# First-order real-gas correction to choked orifice flow

The choked mass flux $G$ from a gas source sets the release rate per unit orifice area after a line break. A one-parameter gas shows how a weak equation-of-state correction changes $G$, and why the shift of the throat pressure drops out at first order.

## General statement

Premises: steady, one-dimensional, isentropic flow from rest at fixed inlet pressure $P_0$ and temperature $T_0$, with a back pressure low enough to choke the throat. Enthalpies $h$ are per unit mass. At pressure $p$ on the inlet isentrope,

$$G(p)=\rho\sqrt{2\,\Delta h},\qquad \Delta h=h(P_0,T_0)-h(p,s_0).$$

Here $s_0$ is the inlet entropy. With $w=\sqrt{2\Delta h}$, $dh=dp/\rho$ and sound speed $c$,

$$\frac{d\ln G}{dp}=\frac1\rho\left(\frac1{c^2}-\frac1{w^2}\right).$$

The derivative vanishes at the sonic throat, $w=c$, where $G$ has its maximum.

Let $\delta$ measure the equation-of-state correction, $L=\ln(p/P_0)$, and $g(L,\delta)=\ln G$. For a smooth maximum at $L^*(\delta)$,

$$\frac{d}{d\delta}\,g(L^*,\delta)=\frac{\partial g}{\partial\delta}+\frac{\partial g}{\partial L}\frac{dL^*}{d\delta}=\frac{\partial g}{\partial\delta},$$

because $\partial g/\partial L=0$ at the throat. Hence

$$\boxed{\delta\ln G=\delta\ln\rho+\frac{\delta(\Delta h)}{2\,\Delta h}}$$

with both changes taken at the unperturbed throat pressure. The isentrope itself is recomputed from the fixed inlet state.

## The smallest model

Between inlet and throat, let the compressibility factor be a constant $\zeta=1+\delta$:

$$v=\frac1\rho=\frac{\zeta R_sT}{p},\qquad R_s=\frac{k_B}{m}.$$

Since $(\partial h/\partial p)_T=v-T(\partial v/\partial T)_p=0$, the enthalpy depends on temperature alone. Take $h=c_pT$ with constant $c_p$, the same for every $\zeta$. Then

$$ds=c_p\frac{dT}{T}-\zeta R_s\frac{dp}{p}=0$$

gives $T=T_0x^a$, where $x=p/P_0$ and $a=\zeta R_s/c_p$, with $0<a<1$. Therefore

$$\rho=\frac{P_0}{\zeta R_sT_0}\,x^{1-a},\qquad \Delta h=c_pT_0(1-x^a).$$

With $u=x^a$, the throat condition is

$$\frac{\partial\ln G}{\partial\ln x}=1-a-\frac{a\,u}{2(1-u)}=0
\quad\Rightarrow\quad u^*=\frac{2(1-a)}{2-a}.$$

The derivative falls as $x$ rises, so this single root is the maximum. Substitution gives the closed form

$$G^*=\frac{P_0}{\sqrt{\zeta R_sT_0}}\sqrt{\frac{2}{2-a}}\;(u^*)^{(1-a)/a}.$$

## Applying the general statement

Let the subscript 0 on $a$, $u$, $x$ and $G$ denote the throat solution at $\zeta=1$. Holding $x=x_0$ and using $\delta a=a_0\delta$,

$$\delta\ln\rho=-\delta\,(1+\ln u_0),$$

$$\frac{\delta(\Delta h)}{2\Delta h}=-\delta\,\frac{u_0\ln u_0}{2(1-u_0)}=-\delta\,\frac{1-a_0}{a_0}\ln u_0.$$

Since $\ln u_0=a_0\ln x_0$, the sum is

$$\delta\ln G=-(1+\ln x_0)\,\delta.$$

Differentiating the closed form for $G^*$ at $\zeta=1$ gives the same slope, although there the throat is free to move.

## Numbers for a boron trifluoride source

The inlet is at 15 bar and 298 K, and the molecular mass is 67.8 amu. The model assumes $c_p/R_s$ = 6 and $\zeta$ = 0.9, so the fluxes below belong to the model.

| Quantity | $\zeta=1$ | $\zeta$ = 0.9 |
|---|---:|---:|
| Throat pressure ratio $x^*$ | 0.5645 | 0.5691 |
| Mass flux $G^*$, kg/(m² s) | 5089 | 5326 |

At the unperturbed throat, the density term is 0.0905 and the enthalpy term is −0.0477. Their sum is 0.0428, while the closed form gives $\ln(G^*/G_0)$ = 0.0455. The enthalpy term cancels more than half of the density term: a correction of density alone would overstate the increase in flux.

The first-order line touches the closed form at $\zeta=1$ and drops slightly below it as $\zeta$ decreases, while the density term alone runs well above both. The curves show the change in $\ln G$ from its value at $\zeta=1$, with the inlet state and $c_p/R_s$ = 6 held fixed.

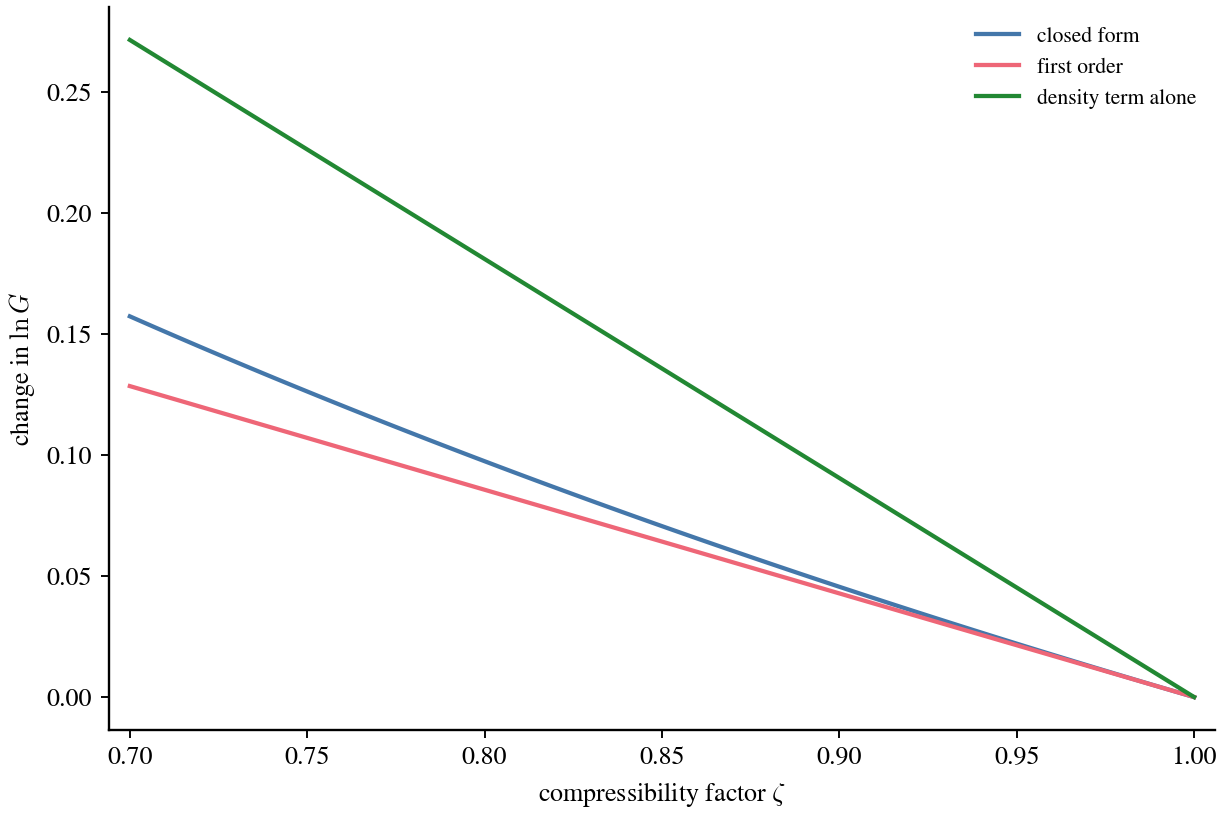

## What the moving throat contributes

Expanding about the new maximum gives the contribution of the throat shift:

$$g(L^*,\delta)-g(L_0,\delta)=\tfrac12\left|\frac{\partial^2g}{\partial L^2}\right|(L^*-L_0)^2+O(\delta^3).$$

In this model, at $\delta=0$,

$$\frac{\partial^2g}{\partial L^2}=-(1-a_0)(2-a_0),\qquad
\frac{dL^*}{d\delta}=-\ln x_0-\frac{1}{(1-a_0)(2-a_0)}.$$

The throat moves at first order, with slope −0.0827, but its effect on $\ln G$ starts at $\delta^2$. A second assumed value, $\zeta$ = 0.95, halves $\delta$ and tests this scaling:

| $\zeta$ | Closed-form $\ln(G^*/G_0)$ | First-order result | Remainder | Part from throat shift |
|---:|---:|---:|---:|---:|
| 0.9 | 0.04555 | 0.04281 | 0.00273 | 5.17 × 10⁻⁵ |
| 0.95 | 0.02207 | 0.02141 | 6.60 × 10⁻⁴ | 1.30 × 10⁻⁵ |

Halving $\delta$ divides the remainder by 4.14 and the throat part by 3.98, close to the factor of 4 for a second-order term. In both rows the throat part is less than a tenth of the remainder; the rest comes from the curvature of $\ln G$ in $\delta$ at fixed throat pressure.